# Office hours: how far can a hull from noisy or incomplete data be trusted?

**Lecturer.** We work at zero temperature and zero pressure, where the stable state at fixed composition has the lowest energy. Phase $i$ has oxygen atomic fraction $x_i$ and energy per atom $E_i$. There are $N$ competing phases, and $w_i\ge 0$ is the fraction of all atoms that sits in phase $i$. Interface energies are left out, so a mixture has energy $\sum_i w_iE_i$. The hull energy at composition $x$ is

$$h(x;E)=\min_{w\in W(x)}\sum_i w_iE_i,\qquad W(x)=\Big\{w:\ w_i\ge0,\ \sum_i w_i=1,\ \sum_i w_ix_i=x\Big\}.$$

I take $x$ between the smallest and largest $x_i$. Then $W(x)$ is non-empty, closed and bounded, so the minimum exists.

**Student.** Databases report an "energy above hull". Is that your $h$?

**Lecturer.** No, and the two respond to errors differently. For a candidate $c$ with composition $x_c$ and energy $E_c$, I define

$$\Delta=E_c-h(x_c;E),$$

where the candidate is not among the $N$ competitors. A negative $\Delta$ means that the candidate lies below their hull.

**Student.** What if the candidate is included in its own hull?

**Lecturer.** Then a mixture at $x_c$ holds a fraction $w_c$ of the candidate, and the rest is a mixture of competitors whose composition is again $x_c$. The lowest energy is therefore $\min(h,E_c)$, and the distance above it is $E_c-\min(h,E_c)=\max(\Delta,0)$. We can work with $\Delta$ and cut it off at zero afterwards.

## Three properties from one minimum

**Student.** The hull has corners as a function of $x$. Why should it behave well as a function of the energies?

**Lecturer.** Because $W(x)$ contains compositions and no energies. At fixed $x$, $h$ is a minimum of linear functions of $E=(E_1,\dots,E_N)$, taken over a fixed set. Three properties follow.

*Monotone.* If $E_i'\ge E_i$ for every $i$, then $\sum_i w_iE'_i\ge\sum_i w_iE_i$ for every $w\in W(x)$, because $w_i\ge0$. Taking minima gives $h(x;E')\ge h(x;E)$.

*Concave.* For $0\le\lambda\le1$,

$$\min_w\Big[\lambda\sum_i w_iE_i+(1-\lambda)\sum_i w_iE_i'\Big]\ \ge\ \lambda\min_w\sum_i w_iE_i+(1-\lambda)\min_w\sum_i w_iE_i',$$

since one $w$ must serve both terms on the left, while each term on the right has its own. This says $h(\lambda E+(1-\lambda)E')\ge\lambda h(E)+(1-\lambda)h(E')$.

*1-Lipschitz.* Let $|E_i'-E_i|\le e$ for every $i$. Raising all energies by $e$ raises $h$ by $e$, because the weights sum to one. Monotonicity then gives $h(E')\le h(E)+e$. Exchanging $E$ and $E'$ gives the other side, so

$$|h(x;E')-h(x;E)|\le e .$$

**Student.** Concave? The hull is drawn as a convex curve.

**Lecturer.** It is convex in $x$ at fixed $E$: mixing optimal mixtures at two compositions gives an allowed mixture at the intermediate one. It is concave in $E$ at fixed $x$. These are different variables.

**Student.** I had expected a factor of two in the error bound.

**Lecturer.** The factor belongs to $\Delta$. Let the candidate's error also be at most $e$. Then

$$|\Delta'-\Delta|\le|E_c'-E_c|+|h'-h|\le 2e .$$

**Student.** Could a cleverer argument remove the two?

**Lecturer.** Not under these premises. Raise $E_c$ by $e$ and lower every competitor by $e$. The hull falls by $e$, and $\Delta$ grows by $2e$, so the bound is attained.

**Student.** But errors in related oxides may be shared.

**Lecturer.** One kind of shared error can be treated at once. Suppose every energy, including the candidate's, is shifted by $a+bx_i$ with common constants $a$ and $b$. For every $w\in W(x_c)$ the mixture energy changes by $a\sum_i w_i+b\sum_i w_ix_i=a+bx_c$. Both $h$ and $E_c$ change by this amount, and $\Delta$ stays the same. This also lets us measure energies from any fixed straight line in $x$.

## Missing phases

**Student.** Suppose the database lacks some phases. Surely that error can have either sign.

**Lecturer.** It has one sign. Let list $P$ be part of a complete list $P'$. Each mixture from $P$ is also a mixture from $P'$, with zero weights for the added phases. The minimum over the larger set cannot be higher:

$$h_{P'}(x)\le h_P(x),\qquad \Delta_{P'}\ge\Delta_P .$$

Thus an incomplete list gives an upper bound to the hull energy and a lower bound to the energy above the hull.

**Student.** And if the list is incomplete and its energies are wrong as well?

**Lecturer.** Chain the two results. Let $\hat\Delta_P$ be computed from the incomplete list with errors of at most $e$. Then

$$\Delta_{P'}\ \ge\ \Delta_P\ \ge\ \hat\Delta_P-2e .$$

If $\hat\Delta_P>2e$, the candidate lies above the complete hull.

**Student.** Then give me an upper bound too, so that I can certify stability.

**Lecturer.** These premises supply none. A missing phase at composition $x_c$ with energy $h_P(x_c)-K$ lowers the hull there by at least $K$, and nothing assumed so far limits $K$.

## Zero-mean noise

**Student.** Now let the errors be random with zero mean. They should average out.

**Lecturer.** They average out in each $E_i$, but not in a minimum. Write the computed energies as $E_i+\eta_i$, with $\langle\eta_i\rangle=0$. Let $w^*$ be optimal for the noise-free energies. It remains an allowed mixture when noise is added, so

$$h(x;E+\eta)\le\sum_i w_i^*(E_i+\eta_i)=h(x;E)+\sum_i w_i^*\eta_i .$$

The average of the last sum is zero. Hence

$$\langle h(x;E+\eta)\rangle\le h(x;E).$$

This is Jensen's inequality for the concave function $h$. I call the downward shift $B=h(x;E)-\langle h(x;E+\eta)\rangle\ge0$. If the candidate's own noise also has zero mean, then $\langle\hat\Delta\rangle=\Delta+B$: the energy above the hull is biased upward.

**Student.** How large is $B$? An inequality could hide a zero.

**Lecturer.** It can be zero. If $W(x)$ holds a single mixture, $h$ is linear in $E$ and $B=0$. The next case has two mixtures in competition. Let $W(x)$ be a line segment with ends $u$ and $v$. A linear function on a segment takes its minimum at an end, so

$$h=\min(U,V),\qquad U=\sum_i u_iE_i,\quad V=\sum_i v_iE_i .$$

Let $U$ be the lower one without noise, by a gap $g=V-U\ge0$. Now take independent Gaussian noise of standard deviation $s$ on every phase. With hats for noisy values,

$$\min(\hat U,\hat V)=\hat U-\max(0,\hat U-\hat V).$$

The average of $\hat U$ is $U$, the noise-free hull energy. The bias is therefore the average of the last term. The difference $\hat U-\hat V$ is Gaussian with mean $-g$ and standard deviation

$$\tau=s\sqrt{\sum_i(u_i-v_i)^2},$$

because variances of independent terms add. Write $\hat U-\hat V=-g+\tau z$ with $z$ standard normal, and set $r=g/\tau$. Let $\varphi(z)=e^{-z^2/2}/\sqrt{2\pi}$ and $Q(r)=\int_r^\infty\varphi(z)\,dz$. The maximum differs from zero where $z>r$, so

$$B=\int_r^\infty(\tau z-g)\varphi(z)\,dz=\tau\varphi(r)-g\,Q(r).$$

The first term follows from $z\varphi(z)=-\varphi'(z)$. The integrand is positive for $z>r$, hence $B>0$.

**Student.** What does this give for two polymorphs with equal energies?

**Lecturer.** Let these two be the whole list, both at composition $x$. The mixtures are $u=(1,0)$ and $v=(0,1)$, so $\tau=\sqrt2\,s$. With $g=0$ we have $r=0$ and $\varphi(0)=1/\sqrt{2\pi}$. Therefore

$$B_2=\frac{\sqrt2\,s}{\sqrt{2\pi}}=\frac{s}{\sqrt\pi}.$$

**Student.** Does a gap reduce the bias?

**Lecturer.** Yes. Differentiate at fixed $\tau$, using $\varphi'(r)=-r\varphi(r)$ and $Q'(r)=-\varphi(r)$:

$$\frac{dB}{dg}=-r\varphi(r)-Q(r)+\frac g\tau\varphi(r)=-Q(r)<0 .$$

## Many phases

**Student.** A database holds more than two phases. Does the bias grow without limit?

**Lecturer.** First we bound it for any hull of $N\ge2$ phases. Since the weights sum to one, $\sum_i w_i\eta_i\ge\min_i\eta_i$, and so $h(x;E+\eta)\ge h(x;E)+\min_i\eta_i$. Averaging gives

$$B\le\langle M\rangle,\qquad M=\max_i(-\eta_i).$$

For Gaussian noise, $\langle e^{-t\eta_i}\rangle=e^{t^2s^2/2}$. For any $t>0$, Jensen's inequality for the convex exponential gives

$$e^{t\langle M\rangle}\le\langle e^{tM}\rangle\le\sum_i\langle e^{-t\eta_i}\rangle=N e^{t^2s^2/2}.$$

The middle step replaces the largest of $N$ positive terms by their sum. Taking logarithms,

$$\langle M\rangle\le\frac{\ln N}{t}+\frac{ts^2}{2}.$$

The right side is smallest at $t=\sqrt{2\ln N}/s$, where both terms equal $s\sqrt{\ln N/2}$. Hence

$$0\le B\le s\sqrt{2\ln N}.$$

This bound did not use independence.

**Student.** A bound is not an estimate. Is the bias ever about that large?

**Lecturer.** Take $N$ polymorphs at composition $x$ with equal energies, as the whole list, and make the noise independent. Now $h$ is the smallest of the energies, so $B_N=\langle M\rangle=s\,m_N$, where $m_N$ is the mean of the largest of $N$ independent standard normal numbers $z_i$. We need a lower bound on $m_N$.

Put $L=\ln N$, choose a fixed $q$ with $0<q<1$, and set $y=q\sqrt{2L}$. Let $p$ be the probability that all $z_i$ lie below $y$. Since $1-a\le e^{-a}$,

$$p=[1-Q(y)]^N\le e^{-NQ(y)} .$$

The density $\varphi$ decreases for positive argument, so integrating over $y<z<y+1$ alone gives $Q(y)\ge\varphi(y+1)$. Then

$$NQ(y)\ge\frac{1}{\sqrt{2\pi}}\exp\!\Big[(1-q^2)L-q\sqrt{2L}-\tfrac12\Big].$$

The term linear in $L$ outgrows the square root. The exponent tends to infinity, and $p\to0$.

**Student.** The largest number could still be very negative in those rare cases.

**Lecturer.** We bound that part too. The largest number is at least $z_1$. By the Cauchy–Schwarz inequality with $\langle z_1^2\rangle=1$, the rare cases contribute at least $-\sqrt p$ to the mean. The other cases contribute at least $y(1-p)$. Thus

$$m_N\ge q\sqrt{2L}\,(1-p)-\sqrt p .$$

Divide by $\sqrt{2L}$ and let $N\to\infty$: the lower limit of the ratio is at least $q$. As $q$ may be chosen as close to 1 as we like, and the upper bound is 1,

$$\frac{B_N}{s\sqrt{2\ln N}}\to1 .$$

So $s\sqrt{2\ln N}$ is the leading behaviour for many degenerate, independent phases, and an upper bound for every $N\ge2$.

The bias $B_N/s$ is plotted against the number $N$ of polymorphs with equal energies and independent Gaussian noise, together with the upper bound $\sqrt{2\ln N}$. Both curves rise slowly, and the bias stays below the bound throughout the range shown. It reaches 72 % of the bound at $N=10$ and 87 % at $N=10^3$, so the approach to the leading behaviour is slow.

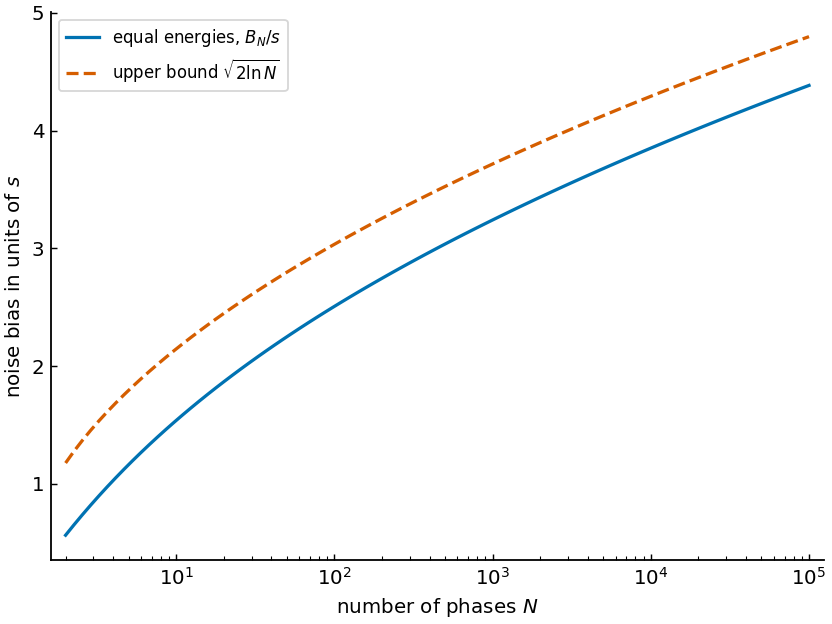

**Student.** Missing phases raise the hull and noise lowers its mean. Do they cancel?

**Lecturer.** For the incomplete list, with bias $B_P$,

$$\langle\hat h_P\rangle-h_{P'}=(h_P-h_{P'})-B_P .$$

Both $h_P-h_{P'}$ and $B_P$ are non-negative, and nothing ties their sizes together. The sign has to be found case by case.

## A model Ti–O database

**Student.** Then show me a case: titanium oxides before and after a Magnéli phase is added.

**Lecturer.** The Magnéli formula is $\mathrm{Ti}_n\mathrm{O}_{2n-1}$. Our model database covers the section from Ti₂O₃ to TiO₂ and at first holds these two phases. We then add Ti₄O₇. The candidate is a structure of composition Ti₅O₉. The oxygen fractions are $3/5$, $2/3$, $7/11$ and $9/14$, in that order.

I measure energies from the fixed line through the Ti₂O₃ and TiO₂ entries, which sets both to zero. All energies here are assumed model parameters: Ti₄O₇ lies 14 meV/atom below the line, and the candidate lies 6 meV/atom above it. The assumed error bound is $e=$ 8 meV/atom.

**Student.** What are the mixtures?

**Lecturer.** Balancing atoms gives

$$\mathrm{Ti_5O_9}=\mathrm{Ti_2O_3}+3\,\mathrm{TiO_2},\qquad \mathrm{Ti_5O_9}=\mathrm{Ti_4O_7}+\mathrm{TiO_2}.$$

Counting atoms, in the order Ti₂O₃, Ti₄O₇, TiO₂, the weights are

$$v=\tfrac1{14}(5,0,9),\qquad u=\tfrac1{14}(0,11,3).$$

Before the addition, $v$ is the single mixture. Afterwards there are three weights and two constraints, so $W$ is the segment from $v$ to $u$. Ti₄O₇ lowers the hull at Ti₅O₉ by $11/14$ of its own depth, which is $g=$ 11.0 meV/atom.

| Quantity at Ti₅O₉ (meV/atom) | Before | After |
|---|---|---|
| Hull energy $h$ | 0 | −11.0 |
| Energy above hull $\Delta$ | 6.0 | 17.0 |
| Lower bound $\Delta-2e$ | -10.0 | 1.0 |

**Student.** So the added phase changes the verdict?

**Lecturer.** Yes, in this model. Before, the lower bound is negative and the candidate could still be stable. Afterwards it is positive, so the candidate lies above the complete hull, whatever phases are still missing.

**Student.** And the noise bias?

**Lecturer.** For this question, read the same entries as noise-free energies and add independent Gaussian noise with an assumed $s=$ 8 meV/atom. Before the addition there is a single mixture, so $B=0$. Afterwards $u-v=(-5,11,-6)/14$, hence

$$\tau=\frac{s\sqrt{5^2+11^2+6^2}}{14}.$$

This is 7.71 meV/atom, and $r=g/\tau=$ 1.43. The two-mixture formula gives $B=$ 0.266 meV/atom, below the general bound $s\sqrt{2\ln3}=$ 11.9 meV/atom. The mean computed energy above the hull is then $\Delta+B=$ 17.27 meV/atom.

**Student.** So here the missing phase mattered more than the noise bias.

**Lecturer.** For these assumed parameters, yes: leaving out Ti₄O₇ raises the hull at Ti₅O₉ by $g$, while noise in the enlarged list lowers its mean by the smaller amount $B$.